## Appendix A. The Boltzmann assumption in the neutral minority density

### A.1 Where the assumption enters

Consider a uniform semiconductor in thermal equilibrium at temperature $T$. Its bands are parabolic, with a gap $E_g$ and effective densities of states $N_c$ and $N_v$ that do not depend on doping. The dopants are fully ionised and leave a net donor density $N>0$. Charge neutrality relates the electron density $n$ and the hole density $p$ by

$$n-p=N. \tag{A1}$$

Let $\eta=(E_F-E_c)/k_BT$ be the reduced Fermi level, measured from the conduction band edge, and let $\varepsilon_g=E_g/k_BT$. Fermi–Dirac statistics give

$$n=N_c\,\mathcal F(\eta),\qquad p=N_v\,\mathcal F(-\eta-\varepsilon_g),\qquad \mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\xi^{1/2}\,d\xi}{1+e^{\xi-\eta}}. \tag{A2}$$

The assumption examined here is Boltzmann statistics, the replacement of $\mathcal F(\eta)$ by $e^{\eta}$ for both carriers. A subscript 0 marks densities obtained with it. It enters the derivation at one step, where it removes the Fermi level from the product of the densities:

$$n_0p_0=N_cN_v\,e^{-\varepsilon_g}\equiv n_i^2. \tag{A3}$$

The symbol $n_i$ keeps this definition after the assumption is dropped. Equations (A1) and (A3) give the quadratic $p_0(N+p_0)=n_i^2$, whose constant term is known in advance. With $S=\sqrt{N^2+4n_i^2}=n_0+p_0$, its positive root has two forms,

$$p_0=\frac{S-N}{2}\quad\text{(form A)},\qquad p_0=\frac{2n_i^2}{N+S}\quad\text{(form B)}. \tag{A4}$$

They are equal because $(S-N)(S+N)=4n_i^2$.

### A.2 Rounding errors of the two forms

Take binary floating-point arithmetic with $t$ significant bits and rounding to nearest, without overflow or underflow. Each arithmetic operation and each square root returns the true result multiplied by $1+\delta_k$, where $|\delta_k|\le u=2^{-t}$. Multiplication by a power of two commits no error. Densities are stored as pure numbers in a fixed unit, and the data $N$ and $n_i^2$ are taken to be floating-point numbers. A hat marks a computed quantity, and error bounds are given to first order in $u$.

Both forms need the square root, which takes three rounded operations:

$$\hat S=\sqrt{\left[N^2(1+\delta_1)+4n_i^2\right](1+\delta_2)}\;(1+\delta_3)=S(1+\theta),\qquad \theta=\frac{N^2}{2S^2}\,\delta_1+\frac{\delta_2}{2}+\delta_3 .$$

Since $N<S$, we have $|\theta|\le2u$. Form A returns $\hat p_A=(p_0+S\theta/2)(1+\delta_4)$. Its relative error is $\rho_A=S\theta/(2p_0)+\delta_4$, so that

$$|\rho_A|\le u\left(\frac{n_0}{p_0}+2\right)\simeq u\left(\frac{N}{n_i}\right)^2\qquad(N\gg n_i). \tag{A5}$$

The subtraction itself contributes at most $u$. The large term is the error already present in $\hat S$, magnified by the ratio of $S$ to the small difference $S-N$.

Form B adds two positive numbers and divides, with roundings $\delta_5$ and $\delta_6$. Its relative error is $\rho_B=-S\theta/(N+S)-\delta_5+\delta_6$. With $N+S=2n_0$ this gives

$$|\rho_B|\le u\left(3+\frac{p_0}{n_0}\right)<4u. \tag{A6}$$

The loss of all digits in form A follows from the spacing of the floating-point numbers. If $2^m\le N<2^{m+1}$, the spacing just above $N$ is $\Delta=2^{m+1}u$, which exceeds $uN$. Either $\hat S\le N$, and form A returns zero or a negative number, or $\hat S-N$ is a positive multiple of $\Delta$, and form A returns a positive multiple of $\Delta/2$. When the true hole density is at most $uN/4$, the relative error is at least 1 in magnitude in both cases. Because $p_0<n_i^2/N$, a sufficient condition for this total loss is

$$N\ge N_{L0}=2n_i\,u^{-1/2}. \tag{A7}$$

The errors (A5) and (A6) are measured from the root of the Boltzmann quadratic. The distance of that root from the solution of (A1) and (A2) is a separate error, which does not depend on $u$.

### A.3 The product of the densities without the assumption

Put $z=e^\eta$ and define the degeneracy factor

$$\gamma(\eta)=e^{-\eta}\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\xi^{1/2}e^{-\xi}}{1+ze^{-\xi}}\,d\xi .$$

Write $\gamma_n=\gamma(\eta)$ for the electrons and $\gamma_p=\gamma(-\eta-\varepsilon_g)$ for the holes. Multiplying the two densities in (A2) and using (A1) gives

$$p\,(N+p)=n_i^2\,G,\qquad G=\gamma_n\gamma_p. \tag{A8}$$

This has the shape of the Boltzmann quadratic, but its right-hand side depends on the Fermi level and hence on the solution. The denominator in the integral for $\gamma$ exceeds 1, so $0<\gamma<1$ and $G<1$. The left-hand side of (A8) increases with $p$. It follows that $p<p_0$: within the premises of Section A.1, Boltzmann statistics overestimate the minority density at every doping.

To expand $\gamma$, insert the identity $1/(1+y)=1-y+y^2-y^3/(1+y)$ with $y=ze^{-\xi}$, and integrate term by term using

$$\frac{2}{\sqrt\pi}\int_0^\infty\xi^{1/2}e^{-k\xi}\,d\xi=k^{-3/2}.$$

The result is

$$\gamma=1-az+bz^2-r,\qquad a=2^{-3/2},\quad b=3^{-3/2},\quad 0<r<\frac{z^3}{8}. \tag{A9}$$

In the same way, the inequality $1/(1+y)>1-y$ gives $0<1-\gamma<az$ for every $z>0$.

Neutrality is a condition on the densities, so $z$ is next eliminated in favour of the filling $w=n/N_c$. From $w=z\gamma=z-az^2+bz^3+O(z^4)$, inversion of the series gives

$$z=w+aw^2+(2a^2-b)\,w^3+O(w^4).$$

Substitution in (A9) yields

$$\gamma_n=1-aw+(b-a^2)\,w^2+O(w^3), \tag{A10}$$

with $a=$ 0.3536 and $b-a^2=$ 0.0675. The same series holds for $\gamma_p$, with $p/N_v$ in place of $w$.

### A.4 The first correction

Suppose that $n_0\ll N_c$ and $p_0\ll N_v$. By (A1) both densities shift by the same amount, $n-n_0=p-p_0$. Subtracting the Boltzmann quadratic from (A8) gives

$$S\,(p-p_0)+(p-p_0)^2=n_0p_0\,(G-1).$$

To first order in the fillings the squared shift drops out, and $G$ may be evaluated at the Boltzmann densities, where (A10) gives $G-1=-a\,(n_0/N_c+p_0/N_v)$. The first correction is therefore

$$\frac{p-p_0}{p_0}=-a\,\frac{n_0}{n_0+p_0}\left(\frac{n_0}{N_c}+\frac{p_0}{N_v}\right). \tag{A11}$$

For $N\gg n_i$ the electron density equals $N$ up to a relative term $p_0/N\simeq(n_i/N)^2$. Equation (A8) then reads $p=n_i^2\gamma_n/N$, up to relative terms of order $p_0/N$ and $p_0/N_v$. With (A10), this gives the first correction together with the term that follows it:

$$\frac{p}{p_0}-1=-a\,\frac{N}{N_c}+(b-a^2)\left(\frac{N}{N_c}\right)^2+O\!\left(\frac{N^3}{N_c^3}\right). \tag{A12}$$

The correction to the minority density is thus set by the filling of the majority band. To hold $N$ electrons under Fermi–Dirac statistics, $z$ must be larger than its Boltzmann value by the factor $1+aN/N_c$. The hole density is proportional to $1/z$ and falls by that factor.

Multiplying the first term of (A12) by $p_0\simeq n_i^2/N$ gives the absolute shift,

$$p-p_0\simeq-\frac{a\,n_i^2}{N_c}=-a\,N_v\,e^{-\varepsilon_g}. \tag{A13}$$

In the range $n_i\ll N\ll N_c$ the leading relative correction is proportional to the doping and independent of the gap, whereas the leading absolute shift is independent of the doping.

### A.5 What the correction does to the rounding result

The analysis of Section A.2 used the statistics through the constant term of the quadratic. If $Q=n_i^2G$ is supplied as the stored constant, both forms in (A4) hold with $Q$ in place of $n_i^2$. The bounds (A5) and (A6) then hold with $n$ and $p$ in place of $n_0$ and $p_0$. For $n_i\ll N\ll N_c$ the bound on form A becomes

$$|\rho_A|\le u\left(\frac np+2\right)\simeq u\left(\frac{N}{n_i}\right)^2\left(1+a\,\frac{N}{N_c}\right). \tag{A14}$$

The bound grows because the difference $S-N=2p$ has become smaller. The sufficient condition for total loss becomes $N^2\ge4n_i^2G/u$. Taking the equality and inserting $G\simeq1-aN/N_c$ moves the threshold to

$$N_L\simeq N_{L0}\left(1-\frac{a\,N_{L0}}{2N_c}\right)\qquad(N_{L0}\ll N_c). \tag{A15}$$

Form B takes up the first correction without iteration. With $x=aN/N_c$, define

$$p_1=\frac{2Q_1}{N+\sqrt{N^2+4Q_1}},\qquad Q_1=n_i^2\,(1-x). \tag{A16}$$

Let the constant $a/N_c$ be stored with one rounding. The computed $x$ then carries a relative error of at most $2u$, which contributes $2ux/(1-x)$ to the relative error of $1-x$. The subtraction and the multiplication by $n_i^2$ add $u$ each, so the relative error of $Q_1$ is at most $2u/(1-x)$. Differentiating $p(N+p)=Q$ at fixed $N$ gives $\partial\ln p/\partial\ln Q=n/(n+p)<1$, so this error is not amplified in the root. The rounding error $\rho_1$ of (A16) obeys

$$|\rho_1|\le u\left(3+\frac pn+\frac{2}{1-x}\right), \tag{A17}$$

which tends to $5u$ for $n_i\ll N\ll N_c$. The corrected form B therefore keeps a rounding error of order $u$.

The error of the Boltzmann assumption grows linearly with $N$, and the rounding bound of form A grows quadratically. Equating $aN/N_c$ with $u(N/n_i)^2$ gives the doping at which they cross,

$$N_\times=\frac{a\,n_i^2}{u\,N_c}, \tag{A18}$$

provided that $n_i\ll N_\times\ll N_c$. For $n_i\ll N<N_\times$ the assumption changes $p$ by more than rounding does in either form. Above $N_\times$ the rounding bound of form A is the larger of the two.

### A.6 Size of the correction in a model of n-type silicon

Take a net donor density of 10¹⁷ cm⁻³ at 300 K. The gap is the compiled value for silicon at that temperature, 1.12 eV (Wing 2021). The effective densities of states are assumed round parameters, $N_c=$ 3 × 10¹⁹ cm⁻³ and $N_v=$ 10¹⁹ cm⁻³. The results below belong to this model, with its fully ionised donors and doping-independent parabolic bands. The arithmetic has $t=$ 53 bits, so that $u=$ 1.11 × 10⁻¹⁶, and densities are stored in cm⁻³.

These inputs give $\varepsilon_g=$ 43.32, $n_i=$ 6.78 × 10⁹ cm⁻³ and $p_0=$ 459.14 cm⁻³. The expansion parameter is $N/N_c=$ 0.00333, and $p_0/N=$ 4.59 × 10⁻¹⁵. By (A12), the first correction lowers the minority density by 0.118 percent. The second-order term is 7.49 × 10⁻⁷ of $p_0$.

For comparison, (A1) and (A2) are solved numerically for $\eta$, with the electron integral left unexpanded and with $\gamma_p=1$. The solution is $\eta=$ −5.7026 and $p=$ 458.60 cm⁻³. By the inequality after (A9), the hole factor differs from 1 by less than $a\,e^{-\eta-\varepsilon_g}=$ 1.62 × 10⁻¹⁷, which is smaller than $u$. The table repeats the calculation at three other dopings.

| $N$ (cm⁻³) | $p_0$ (cm⁻³) | First correction $-aN/N_c$ | Numerical $p/p_0-1$ | Bound (A5) on form A |
|---|---|---|---|---|
| 10¹⁵ | 4.59 × 10⁴ | −1.179 × 10⁻⁵ | −1.179 × 10⁻⁵ | 2.42 × 10⁻⁶ |
| 10¹⁶ | 4590 | −1.179 × 10⁻⁴ | −1.178 × 10⁻⁴ | 2.42 × 10⁻⁴ |
| 10¹⁷ | 459 | −0.001179 | −0.001178 | 0.0242 |
| 10¹⁸ | 45.9 | −0.01179 | −0.01171 | 2.42 |

The crossing (A18) lies at $N_\times=$ 4.87 × 10¹⁵ cm⁻³, between the first two rows. The threshold (A7) for total loss lies at $N_{L0}=$ 1.29 × 10¹⁸ cm⁻³, and by (A15) dropping the assumption lowers it by 0.76 percent.

At the chosen doping of 10¹⁷ cm⁻³, the rounding bound of form A is 2.42 percent, or 20.5 times the first correction. Equation (A14) raises this bound by the factor 1.0012. The positive outputs of form A are multiples of $\Delta/2=$ 8 cm⁻³, while the shift (A13) has a magnitude of 0.541 cm⁻³, which is 0.068 of one step. Form A therefore cannot resolve the correction: when $n_i^2$ is replaced by $Q_1$, its output either stays unchanged or moves by at least one whole step.

For form B the rounding bound (A6) is 3.33 × 10⁻¹⁶, and the first correction is 3.5 × 10¹² times larger. The error of form B relative to the Fermi–Dirac solution is thus set by the Boltzmann assumption. The corrected form (A16) reduces that relative error from 0.00118 to 7.50 × 10⁻⁷, the size of the second-order term in (A12), while its rounding error remains below 5.6 × 10⁻¹⁶, the bound (A17).

The net donor density $N$ runs from 10¹⁵ to 10¹⁸ cm⁻³ in the figure, which compares the Boltzmann error $|p/p_0-1|$, the rounding bound (A5) of form A and the second-order term of (A12) for the same silicon model at 300 K with $t=$ 53 bits. The Boltzmann error grows almost linearly with $N$, and the quadratically growing bound of form A overtakes it at $N_\times=$ 4.87 × 10¹⁵ cm⁻³. The second-order term, which gives the size of the error left by the corrected form (A16), also grows quadratically but stays far below both over the whole range.

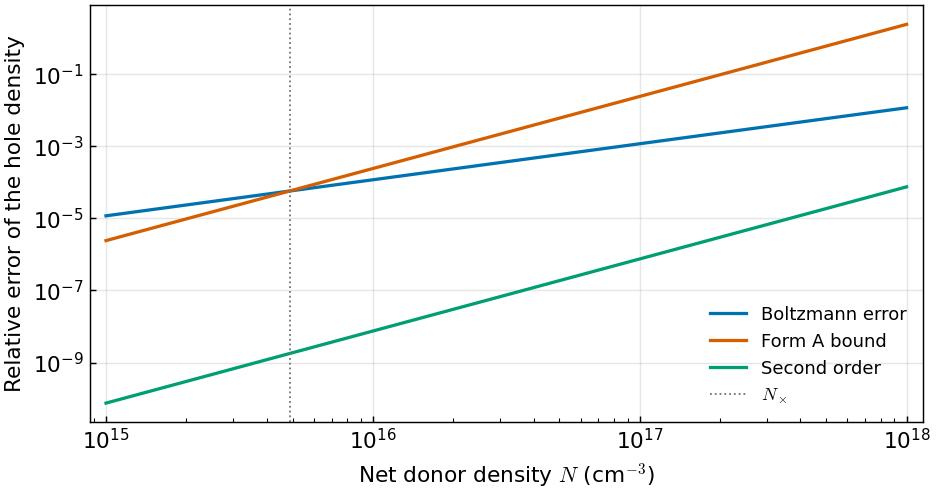

